\section*{Moment sum rules of the multiphonon lineshape}

\subsection*{1. Premises and conventions}

A defect in a gate oxide captures a hole from the valence band of the channel. The electronic state changes from $i$ (hole in the band, trap empty of the hole) to $f$ (hole on the trap). The premises are:

\begin{itemize}
\item One vibrational coordinate $q$ with mass $M$ couples to the charge state.
\item Coupling is linear: the charge state shifts the minimum of the parabola by $q_0$ and leaves the frequency $\omega$ unchanged.
\item The electronic matrix element $W$ does not depend on $q$ (Condon approximation), and the rate follows from Fermi's golden rule.
\item Before the transition the vibration is in thermal equilibrium at temperature $T$ in state $i$.
\end{itemize}

Vibrational energies are counted from the minimum of the parabola to which they belong:
\begin{equation}
K_i=\frac{p^2}{2M}+\frac{M\omega^2q^2}{2},\qquad
K_f=\frac{p^2}{2M}+\frac{M\omega^2(q-q_0)^2}{2}.
\label{eq:K}
\end{equation}
Their eigenstates are $|m\rangle$ and $|n'\rangle$, with energies $\varepsilon_m=\hbar\omega(m+\tfrac12)$ and $\varepsilon_n=\hbar\omega(n+\tfrac12)$. The relaxation energy and the Huang--Rhys factor are defined by
\begin{equation}
E_R=\frac{M\omega^2q_0^2}{2}=S\hbar\omega .
\label{eq:ER}
\end{equation}

\textbf{Released energy.} Let $E_i^0$ and $E_f^0$ be the total energies at the two minima. The electronic energy released by capture is $E=E_i^0-E_f^0$. It is positive if the final minimum lies lower. Energy conservation, $E_i^0+\varepsilon_m=E_f^0+\varepsilon_n$, gives $E=\varepsilon_n-\varepsilon_m$: the vibration takes up what the electronic system releases.

\subsection*{2. The lineshape}

The golden rule, averaged over initial and summed over final vibrational states, gives the rate
\begin{equation}
\Gamma(E)=\frac{2\pi}{\hbar}|W|^2F(E),\qquad
F(E)=\sum_{m,n}p_m\,|\langle n'|m\rangle|^2\,
\delta\bigl(E-\varepsilon_n+\varepsilon_m\bigr),
\label{eq:F}
\end{equation}
with Boltzmann weights
\begin{equation}
p_m=(1-z)z^m,\qquad z=e^{-\hbar\omega/k_BT}.
\label{eq:p}
\end{equation}
The delta functions are read under the integral over the energies of the band holes. Completeness of the $|n'\rangle$ and $\sum_mp_m=1$ give $\int F\,dE=1$, so $F$ is normalised. We seek
\begin{equation}
M_1=\int E\,F\,dE,\qquad
\mu_r=\int (E-M_1)^rF\,dE\quad(r=2,3).
\label{eq:defs}
\end{equation}

\subsection*{3. Moments as averages in the initial state}

The overlaps $\langle n'|m\rangle$ can be summed away. Let $c$ be a real number and define a map on operators $X$,
\begin{equation}
D(X)=(K_f-c)X-XK_i .
\label{eq:D}
\end{equation}
Multiplication from the left commutes with multiplication from the right. Applying $D$ to the unit operator $r$ times therefore gives a binomial sum:
\begin{equation}
D^r(1)=\sum_{j=0}^{r}\binom rj(-1)^j(K_f-c)^{r-j}K_i^{\,j}.
\label{eq:binom}
\end{equation}
Take the expectation value in $|m\rangle$. On the right, $K_i^{\,j}|m\rangle=\varepsilon_m^{\,j}|m\rangle$. Insert $\sum_n|n'\rangle\langle n'|=1$ next to the powers of $K_f-c$:
\begin{equation}
\langle m|D^r(1)|m\rangle
=\sum_n|\langle n'|m\rangle|^2
\sum_{j=0}^{r}\binom rj(\varepsilon_n-c)^{r-j}(-\varepsilon_m)^j
=\sum_n|\langle n'|m\rangle|^2(\varepsilon_n-\varepsilon_m-c)^r .
\end{equation}
Weighting with $p_m$ and summing yields
\begin{equation}
\int(E-c)^rF(E)\,dE=\langle D^r(1)\rangle,\qquad
\langle X\rangle\equiv\sum_mp_m\langle m|X|m\rangle .
\label{eq:master}
\end{equation}

\textbf{Convergence.} $K_f$ is a quadratic polynomial in the ladder operators of $K_i$. Hence $K_f^{\,r}|m\rangle$ is a finite combination of number states, and its matrix elements grow no faster than a power of $m$. The factor $z^m$ makes all sums over $m$ converge absolutely.

\subsection*{4. Sum rules before the coupling is specified}

Write
\begin{equation}
V=K_f-K_i,\qquad U=V-c .
\end{equation}
Adding and subtracting $K_iX$ in \eqref{eq:D} gives
\begin{equation}
D(X)=UX+[K_i,X].
\label{eq:D2}
\end{equation}
Two facts shorten what follows. First, $[K_i,1]=0$. Second, for every polynomial $X$ in the ladder operators,
\begin{equation}
\langle m|[K_i,X]|m\rangle=(\varepsilon_m-\varepsilon_m)\langle m|X|m\rangle=0,
\label{eq:stat}
\end{equation}
so $\langle[K_i,X]\rangle=0$.

\textbf{First moment.} $D(1)=U$. With $c=0$ this gives $M_1=\langle V\rangle$. From here on $c=M_1$, so that $\langle U\rangle=0$ and \eqref{eq:master} gives central moments.

\textbf{Second moment.} One more application of \eqref{eq:D2} gives
\begin{equation}
D^2(1)=U^2+[K_i,U]\quad\Rightarrow\quad \mu_2=\langle U^2\rangle .
\label{eq:m2}
\end{equation}

\textbf{Third moment.} A further application gives
\begin{equation}
D^3(1)=U^3+U[K_i,U]+[K_i,U^2]+[K_i,[K_i,U]] .
\end{equation}
The last two terms average to zero by \eqref{eq:stat}. Split the second term into its symmetric and antisymmetric parts:
\begin{equation}
U[K_i,U]=\tfrac12\bigl(U[K_i,U]+[K_i,U]U\bigr)+\tfrac12[U,[K_i,U]] .
\end{equation}
The bracket is
\begin{equation}
UK_iU-U^2K_i+K_iU^2-UK_iU=[K_i,U^2],
\end{equation}
which again averages to zero. Therefore
\begin{equation}
\mu_3=\langle U^3\rangle+\tfrac12\bigl\langle[U,[K_i,U]]\bigr\rangle .
\label{eq:m3}
\end{equation}
The double commutator is the quantum part: it vanishes if $U$ and $K_i$ are treated as commuting quantities.

\subsection*{5. Linear coupling in ladder operators}

Expand the square in \eqref{eq:K}. The kinetic energies and the terms in $q^2$ cancel in the difference:
\begin{equation}
V=E_R-M\omega^2q_0\,q .
\label{eq:Vq}
\end{equation}
Choose the direction of $q$ such that $q_0>0$, and set
\begin{equation}
q=\sqrt{\frac{\hbar}{2M\omega}}\,(a+a^\dagger),\qquad [a,a^\dagger]=1,\qquad
K_i=\hbar\omega\bigl(a^\dagger a+\tfrac12\bigr).
\end{equation}
The square of the prefactor of $a+a^\dagger$ in $V$ is
\begin{equation}
M^2\omega^4q_0^2\,\frac{\hbar}{2M\omega}
=\hbar\omega\,\frac{M\omega^2q_0^2}{2}=S(\hbar\omega)^2 .
\end{equation}
Hence
\begin{equation}
V=S\hbar\omega-\sqrt S\,\hbar\omega\,(a+a^\dagger).
\label{eq:Va}
\end{equation}

\subsection*{6. The three moments}

\textbf{Mean.} $a$ and $a^\dagger$ change $m$ by one, so $\langle a+a^\dagger\rangle=0$ and
\begin{equation}
\boxed{M_1=S\hbar\omega=E_R}
\label{eq:r1}
\end{equation}
It follows that $U=-\sqrt S\,\hbar\omega\,(a+a^\dagger)$.

\textbf{Variance.} Normal ordering gives
\begin{equation}
(a+a^\dagger)^2=a^2+(a^\dagger)^2+2a^\dagger a+1 .
\end{equation}
The first two terms have no diagonal elements, so the average is $2\bar n+1$ with $\bar n=\sum_mp_mm$. From $\sum_mmz^m=z/(1-z)^2$ one has $\bar n=z/(1-z)$, and
\begin{equation}
2\bar n+1=\frac{1+z}{1-z}=\coth\frac{\hbar\omega}{2k_BT}.
\end{equation}
Equation \eqref{eq:m2} becomes
\begin{equation}
\boxed{\mu_2=S(\hbar\omega)^2\coth\frac{\hbar\omega}{2k_BT}}
\label{eq:r2}
\end{equation}

\textbf{Third central moment.} $(a+a^\dagger)^3$ changes $m$ by $\pm1$ or $\pm3$, so $\langle U^3\rangle=0$. For the double commutator use $[K_i,a^\dagger]=\hbar\omega a^\dagger$ and $[K_i,a]=-\hbar\omega a$:
\begin{equation}
[K_i,U]=-\sqrt S(\hbar\omega)^2(a^\dagger-a).
\end{equation}
Next,
\begin{equation}
[a+a^\dagger,\,a^\dagger-a]=[a,a^\dagger]-[a^\dagger,a]=2,
\qquad [U,[K_i,U]]=2S(\hbar\omega)^3 .
\end{equation}
With \eqref{eq:m3},
\begin{equation}
\boxed{\mu_3=S(\hbar\omega)^3}
\label{eq:r3}
\end{equation}

\subsection*{7. Why the temperature drops out of the third moment}

The double commutator in \eqref{eq:r3} is a number, not an operator. Its average is the same in every state. The coordinate form shows the origin. For $U=U(q)$ with derivative $U'$, $[U,p]=i\hbar U'$ gives
\begin{equation}
[K_i,U]=-\frac{i\hbar}{2M}(pU'+U'p),\qquad
[U,[K_i,U]]=\frac{\hbar^2}{M}(U')^2 .
\label{eq:force}
\end{equation}
Here $-U'$ is the additional force that acts on the coordinate when the charge state changes. Linear coupling makes it constant, $-U'=M\omega^2q_0$, and
\begin{equation}
\mu_3=\frac{\hbar^2}{2M}(M\omega^2q_0)^2=(\hbar\omega)^2E_R=S(\hbar\omega)^3,
\end{equation}
in agreement with \eqref{eq:r3}. The mean and $\mu_3$ used no property of $p_m$ beyond normalisation and convergence. They hold for any occupation $p_m$ of the number states for which $\sum_mp_mm^3$ is finite. The thermal form of $p_m$ entered the variance through $\bar n$.

\subsection*{8. Check from the line weights at zero temperature}

For $T\to0$, $p_0=1$. Equation \eqref{eq:Va} gives $K_f=\hbar\omega(b^\dagger b+\tfrac12)$ with $b=a-\sqrt S$. Since $a|0\rangle=0$, $b|0\rangle=-\sqrt S|0\rangle$. Projection on $\langle n'|$ gives
\begin{equation}
\sqrt{n+1}\,\langle(n+1)'|0\rangle=-\sqrt S\,\langle n'|0\rangle .
\end{equation}
Squaring, iterating and normalising gives a Poisson distribution of released quanta:
\begin{equation}
P_n=|\langle n'|0\rangle|^2=e^{-S}\frac{S^n}{n!}.
\label{eq:poisson}
\end{equation}
Its factorial moments are $\sum_nn(n-1)\cdots(n-r+1)P_n=S^r$. Thus the averages of $n$, $n^2$ and $n^3$ are $S$, $S^2+S$ and $S^3+3S^2+S$. The variance is $S$, and the third central moment is
\begin{equation}
(S^3+3S^2+S)-3S(S^2+S)+2S^3=S .
\end{equation}
Multiplication by the matching powers of $\hbar\omega$ reproduces \eqref{eq:r1}, \eqref{eq:r2} with $\coth\to1$, and \eqref{eq:r3}.

\subsection*{9. Consequences}

\textbf{Classical limit of the width.} Put $y=\hbar\omega/2k_BT$. Then
\begin{equation}
\frac{\mu_2}{2E_Rk_BT}=y\coth y .
\label{eq:ratio}
\end{equation}
This tends to 1 for $y\to0$, so $\mu_2\to2E_Rk_BT$ at high temperature. Because $\tanh y<y$ for $y>0$, the ratio exceeds 1 at every finite temperature: the classical expression underestimates the variance. For $T\to0$ the variance stays at $S(\hbar\omega)^2$, the contribution of zero-point motion. The classical expression gives the true variance if $T$ is replaced by
\begin{equation}
T^*=\frac{\hbar\omega}{2k_B}\coth\frac{\hbar\omega}{2k_BT}.
\label{eq:Tstar}
\end{equation}

\textbf{Skewness.} Dividing \eqref{eq:r3} by $\mu_2^{3/2}$ gives
\begin{equation}
\gamma=\frac{\mu_3}{\mu_2^{3/2}}
=\frac{1}{\sqrt S}\Bigl(\tanh\frac{\hbar\omega}{2k_BT}\Bigr)^{3/2}.
\label{eq:skew}
\end{equation}
The skewness is positive and falls with rising temperature. It does so because the width grows while $\mu_3$ stays fixed.

\textbf{Inversion.} Two temperature-independent moments fix both parameters of the model:
\begin{equation}
\hbar\omega=\sqrt{\mu_3/M_1},\qquad S=\sqrt{M_1^3/\mu_3}.
\label{eq:inv}
\end{equation}

\textbf{Emission.} The reflection $q\to q_0-q$ exchanges $K_i$ and $K_f$. If the vibration is in equilibrium in state $f$ before the hole is emitted, the emission lineshape is the same function $F$, with the energy released by emission, $E_f^0-E_i^0$, as its argument. The three sum rules then hold for emission in that variable.

\subsection*{10. Illustration: a model hole trap in SiO$_2$ at low temperature}

Take a model hole trap in an SiO$_2$ gate oxide at $T=$ 4 K, with an assumed quantum $\hbar\omega=$ 50 meV and an assumed Huang--Rhys factor $S=$ 30. The numbers below belong to this model.

\textbf{Occupation.} $\hbar\omega/k_BT=$ 145. Then $\coth(\hbar\omega/2k_BT)-1=2\bar n$ lies below $10^{-60}$, and the line is the Poisson distribution \eqref{eq:poisson} to that accuracy in the variance.

\textbf{Moments.} Equations \eqref{eq:r1}, \eqref{eq:r2} and \eqref{eq:r3} give

\begin{center}
\begin{tabular}{ll}
mean $M_1=E_R$ & 1.50 eV\\
variance $\mu_2$ & 0.0750 eV$^2$\\
standard deviation $\sqrt{\mu_2}$ & 274 meV\\
third central moment $\mu_3$ & 0.00375 eV$^3$\\
skewness $\gamma$ & 0.183
\end{tabular}
\end{center}

\textbf{Comparison with the classical width.} The expression $\sqrt{2E_Rk_BT}$ gives 32.2 meV. By \eqref{eq:ratio} the true variance is larger than the classical one by a factor of 72.5. The temperature \eqref{eq:Tstar} that would restore the width in the classical expression is $T^*=$ 290 K. In this model the width at 4 K is thus set by zero-point motion, while the mean and the third central moment have the values they have at any other temperature.

Temperature $T$ is varied in the plot of the full and the classical standard deviation, with $\hbar\omega=$ 50 meV and $S=$ 30 held fixed. At low temperature the full width stays at the zero-point value $\sqrt S\,\hbar\omega$, while the classical width falls towards zero. With rising temperature the two curves approach each other, and the classical one remains below.

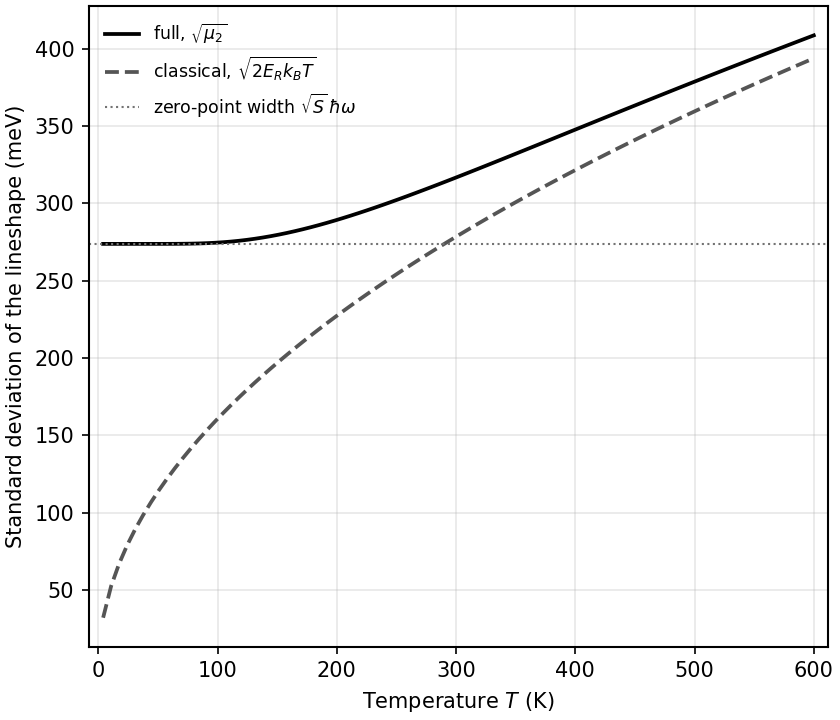

